## Stability window of a cross-coupled neutralised pair

**Problem.** A model push-pull stage has two identical GaN HEMTs with grounded sources, driven and loaded in balance at $f$ = 10 GHz. A capacitor $C_n$ joins each gate to the opposite drain. The assumed values per transistor are:

| Quantity | Value |
|---|---|
| input conductance $g_i$ | 5 mS |
| output conductance $g_o$ | 4 mS |
| transconductance $g_m$ (real) | 100 mS |
| gate–drain capacitance $C_{gd}$ | 40 fF |

The feedback is purely capacitive. Find the range of $C_n$ that gives a stability factor $K>1$, and find $K$ for $C_n=0$ and for $C_n$ = 36 fF.

**Result.** For $g_i,g_o>0$ and $g_m^2>4g_ig_o$, with $\omega=2\pi f$,

$$K>1\iff |C_n-C_{gd}|<\Delta C=\frac{2g_ig_o}{\omega\sqrt{g_m^2-4g_ig_o}},$$

where $K=\infty$ is assigned to $C_n=C_{gd}$. Here $\Delta C$ = 6.39 fF, so $C_n$ must lie between 33.6 fF and 46.4 fF.

## Solution

**Half circuit.** Phasors vary as $e^{j\omega t}$, and currents flow into the ports. The gates are at $\pm v_1$ and the drains at $\pm v_2$. The gate current through $C_{gd}$ is $j\omega C_{gd}(v_1-v_2)$, and that through $C_n$ is $j\omega C_n(v_1+v_2)$. The drain currents follow in the same way. With $B=\omega(C_{gd}-C_n)$,

$$y_{12}=-jB,\qquad y_{21}=g_m-jB,\qquad \mathrm{Re}\,y_{11}=g_i,\qquad \mathrm{Re}\,y_{22}=g_o .$$

The gate–source and drain–source capacitances enter only the imaginary parts of $y_{11}$ and $y_{22}$.

**Stability factor.** Stability here means that each port has positive conductance at $\omega$ for every passive termination of the other. With a load $Y_L$ and $P=y_{12}y_{21}$,

$$Y_{in}=y_{11}-\frac{P}{y_{22}+Y_L}.$$

Since $\mathrm{Re}(y_{22}+Y_L)\ge g_o$, the reciprocal of $y_{22}+Y_L$ lies in a disc with centre and radius $1/(2g_o)$. Hence

$$\min \mathrm{Re}\,Y_{in}=g_i-\frac{\mathrm{Re}\,P+|P|}{2g_o}.$$

For $P\ne0$ this is positive exactly when

$$K=\frac{2g_ig_o-\mathrm{Re}\,P}{|P|}>1 .$$

Exchanging the ports gives the same condition. For $P=0$ the port conductances are $g_i$ and $g_o$, both positive.

**Window.** Here $P=-B^2-jg_mB$, so for $B\ne0$

$$K=\frac{2g_ig_o+B^2}{|B|\sqrt{g_m^2+B^2}} .$$

Both sides of $2g_ig_o+B^2>|B|\sqrt{g_m^2+B^2}$ are positive. Squaring and cancelling $B^4$ gives

$$B^2(g_m^2-4g_ig_o)<4g_i^2g_o^2 .$$

The bracket is positive by premise. Taking the root and dividing by $\omega$ proves the result.

The reciprocal stability factor $1/K$ is plotted against $C_n$ for $f$ = 10 GHz, $g_i$ = 5 mS, $g_o$ = 4 mS, $g_m$ = 100 mS and $C_{gd}$ = 40 fF. It lies below 1, so that $K>1$, only between the two vertical lines at $C_{gd}\pm\Delta C$, and it falls towards zero at $C_n=C_{gd}$.

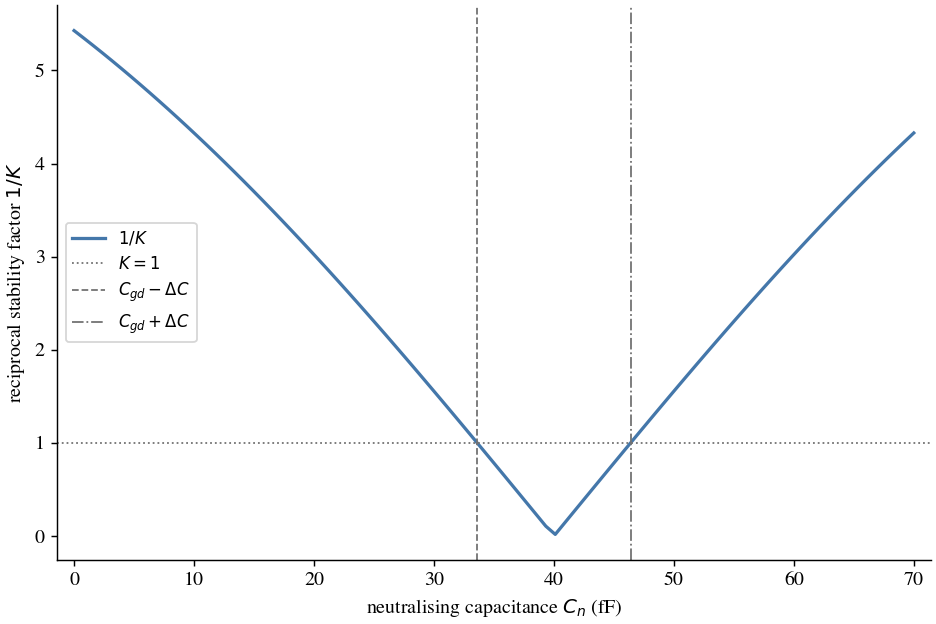

**Numbers.**

- $\omega$ = 6.28 × 10¹⁰ s⁻¹
- $2g_ig_o$ = 40 mS²
- $\sqrt{g_m^2-4g_ig_o}$ = 99.6 mS
- upper bound of $|B|$ = 0.402 mS

Division of the last value by $\omega$, with 1 S·s = 1 F, gives $\Delta C$ = 6.39 fF.

| $C_n$ | $B$ | $K$ |
|---|---|---|
| 0 fF | 2.51 mS | 0.184 |
| 36 fF | 0.251 mS | 1.59 |

The model stage without neutralisation has $K<1$ and is not stable for every passive termination. With $C_n$ = 36 fF it has $K>1$ and is stable in the stated sense for balanced operation at 10 GHz.